# Reading the energy of a {311} defect from interstitial supersaturation

## The question and the data

Silicon receives a 40 keV Si implant, and {311} defects hold the excess interstitials during an anneal near 700 °C. I want the energy $E_c$ of the last atom added to such a defect, counted relative to an atom on a perfect lattice site. I also want to know whether the data let me drop that atom's entropy $s$.

The probe is a buried boron marker. I record $V$, the variance of its depth profile at the end of a time window $t$ minus the variance at its start. These readings are made up for the exercise and rounded as data are:

| anneal (°C) | $t$ (s) | $V$ (nm²) |
|---|---|---|
| 650 | 3600 | 990 |
| 700 | 600 | 870 |
| 750 | 120 | 940 |
| 800 | 30 | 950 |

Each $V$ carries an independent relative standard error $\eta$ = 0.08.

My premises for the marker are:

- Boron is dilute, the silicon is intrinsic, and boron moves by interstitials alone.
- The free-interstitial concentration $C_I$ is constant during each window and is the same at the marker as at the defects.
- The marker lies far from any boundary and loses no boron.

I also need the boron diffusivity $D^*$ at the equilibrium interstitial concentration $C_I^*$. With $x=1/kT$, I model it as

$$D^*(T)=D_r\,e^{-E_D(x-x_r)},$$

where $x_r$ belongs to the reference temperature of 700 °C. The assumed parameters are $D_r$ = 10⁻¹⁸ cm²/s and $E_D$ = 3.5 eV. I assign them independent assumed standard errors: $\delta$ = 0.2 for $\ln D_r$ and $\varepsilon$ = 0.05 eV for $E_D$. What I infer therefore belongs to this model.

## From defect to supersaturation

Let $N$ free interstitials occupy $M\gg N$ equivalent sites. Each costs a free energy $g_f$ before its configurational entropy is counted. The total excess $N_t$ is shared between solution and defects at fixed temperature and zero pressure. With Stirling's formula for large $N$,

$$G(N)=Ng_f+kT\left(N\ln\frac{N}{M}-N\right)+G_d(N_t-N).$$

Adding one atom to a defect raises $G_d$ by $g_c=E_c-Ts$, where $s$ gathers the vibrational and configurational entropy of that atom. I take $g_c$ as constant during the exchange. Then $G''=kT/N>0$, and the minimum satisfies

$$g_f+kT\ln\frac{N}{M}=g_c.$$

In equilibrium with the perfect lattice, atoms are exchanged with lattice sites instead, at zero reference cost. The right-hand side is then zero and $N=N^*$. Subtracting the two conditions gives

$$S\equiv\frac{C_I}{C_I^*}=e^{(E_c-Ts)/kT},\qquad \ln S=E_c x-\lambda,\qquad \lambda=\frac{s}{k}.$$

If $s$ is neglected, this becomes $S=e^{E_c/kT}$. For $E_c$ and $s$ independent of temperature,

$$\frac{d\ln S}{dT}=-\frac{E_c}{kT^2},$$

so a positive $E_c$ makes the supersaturation fall as the anneal temperature rises.

## From marker to supersaturation

Under my premises the boron diffusivity is $SD^*$. Diffusion adds $2SD^*t$ to the variance, hence

$$S=\frac{V}{2D^*t}.$$

I convert each reading, and I also list $kT\ln S$, which is the energy that one reading gives when $s=0$:

| anneal (°C) | $S$ | $kT\ln S$ (eV) |
|---|---|---|
| 650 | 1.32 × 10⁴ | 0.755 |
| 700 | 7250 | 0.745 |
| 750 | 5090 | 0.753 |
| 800 | 3240 | 0.748 |

$S$ falls from each row to the next, which is the direction required by a positive $E_c$.

## Fit without entropy

Write $y=\ln S$. To first order the reading error of every $y$ is $\eta$, because $d\ln V=dV/V$. Equal errors mean equal weights. Minimising $\sum(y_i-E x_i)^2$ gives

$$E_1=\frac{\sum x_iy_i}{\sum x_i^2}.$$

The result is $E_1$ = 0.750 eV.

Now the errors. Independent reading errors contribute a variance $\eta^2/\sum x_i^2$. The reference errors are shared by all points. A shift $\Delta\ln D_r$ moves every $y_i$ by $-\Delta\ln D_r$, while a shift $\Delta E_D$ moves $y_i$ by $\Delta E_D(x_i-x_r)$. With $q=\sum x_i/\sum x_i^2$, I get

$$u_1^2=\frac{\eta^2}{\sum x_i^2}+\delta^2q^2+\varepsilon^2(1-x_rq)^2.$$

The three standard errors, in this order, are 0.0034 eV, 0.017 eV and 9.6 × 10⁻⁴ eV. Together they give $u_1$ = 0.017 eV. The reference diffusivity $D_r$ contributes the most, so repeating the marker readings cannot remove the largest term.

## Fit with entropy

The value of $u_1$ is conditional on $s=0$. To test that condition I fit $y=Ex-\lambda$ with both parameters free. With means $\bar x,\bar y$ over the four points and $Q=\sum(x_i-\bar x)^2$,

$$E_2=\frac{\sum(x_i-\bar x)(y_i-\bar y)}{Q},\qquad \lambda=E_2\bar x-\bar y.$$

The shared errors now act differently. An error in $\ln D_r$ shifts all $y_i$ equally, so it changes $\lambda$ and leaves $E_2$ alone. An error $\Delta E_D$ adds $\Delta E_D\,x_i-\Delta E_D\,x_r$ to $y_i$, so it passes into $E_2$ with factor one and into $\lambda$ with factor $x_r$. Therefore

$$u_2^2=\frac{\eta^2}{Q}+\varepsilon^2,\qquad
u_\lambda^2=\eta^2\frac{\sum x_i^2}{4Q}+\delta^2+\varepsilon^2x_r^2.$$

The readings give $E_2$ = 0.781 eV with $u_2$ = 0.079 eV, and $\lambda$ = 0.35 with $u_\lambda$ = 0.95. The fitted $\lambda$ lies within one standard error of zero, so these data do not require an entropy term.

They do not prove its absence either. The first normal equation of the two-parameter fit, $\sum x_iy_i=E_2\sum x_i^2-\lambda\sum x_i$, gives

$$E_1=E_2-\lambda q.$$

Thus $E_1$ is an effective free energy $E_2-s\tilde T$ at $\tilde T=q/k$, here 992 K. An entropy as large as $u_\lambda k$ would shift $E_1$ by 0.081 eV, which exceeds $u_1$.

The two fitted lines nearly coincide over the range of the readings, although the slope of $\ln S$ is 0.750 eV with $s=0$ and 0.781 eV with $s$ free. The plot shows $S$ on a logarithmic scale against $x=1/kT$, with the readings converted at fixed $D_r$ = 10⁻¹⁸ cm²/s and $E_D$ = 3.5 eV.

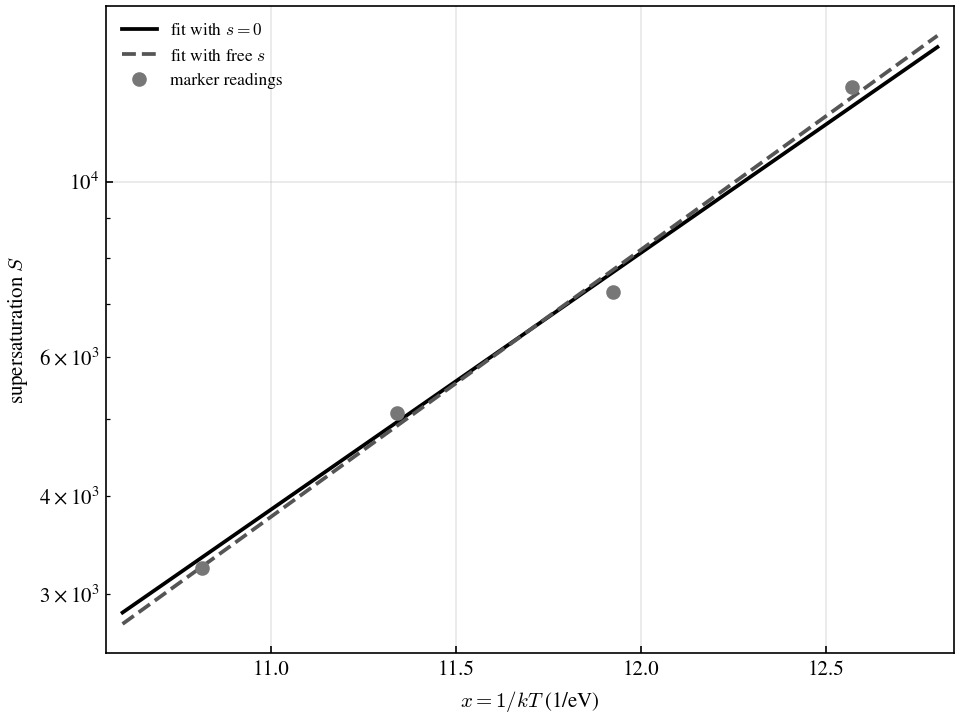

## What I conclude

With the added atom's entropy neglected, I infer $E_c$ = 0.750 ± 0.017 eV. At 700 °C this energy corresponds to $S=e^{E_1x_r}$ = 7680. Without that neglect, the energy is 0.781 ± 0.079 eV. The smaller error of the first value comes from fixing $s=0$, an assumption that the readings allow but do not establish.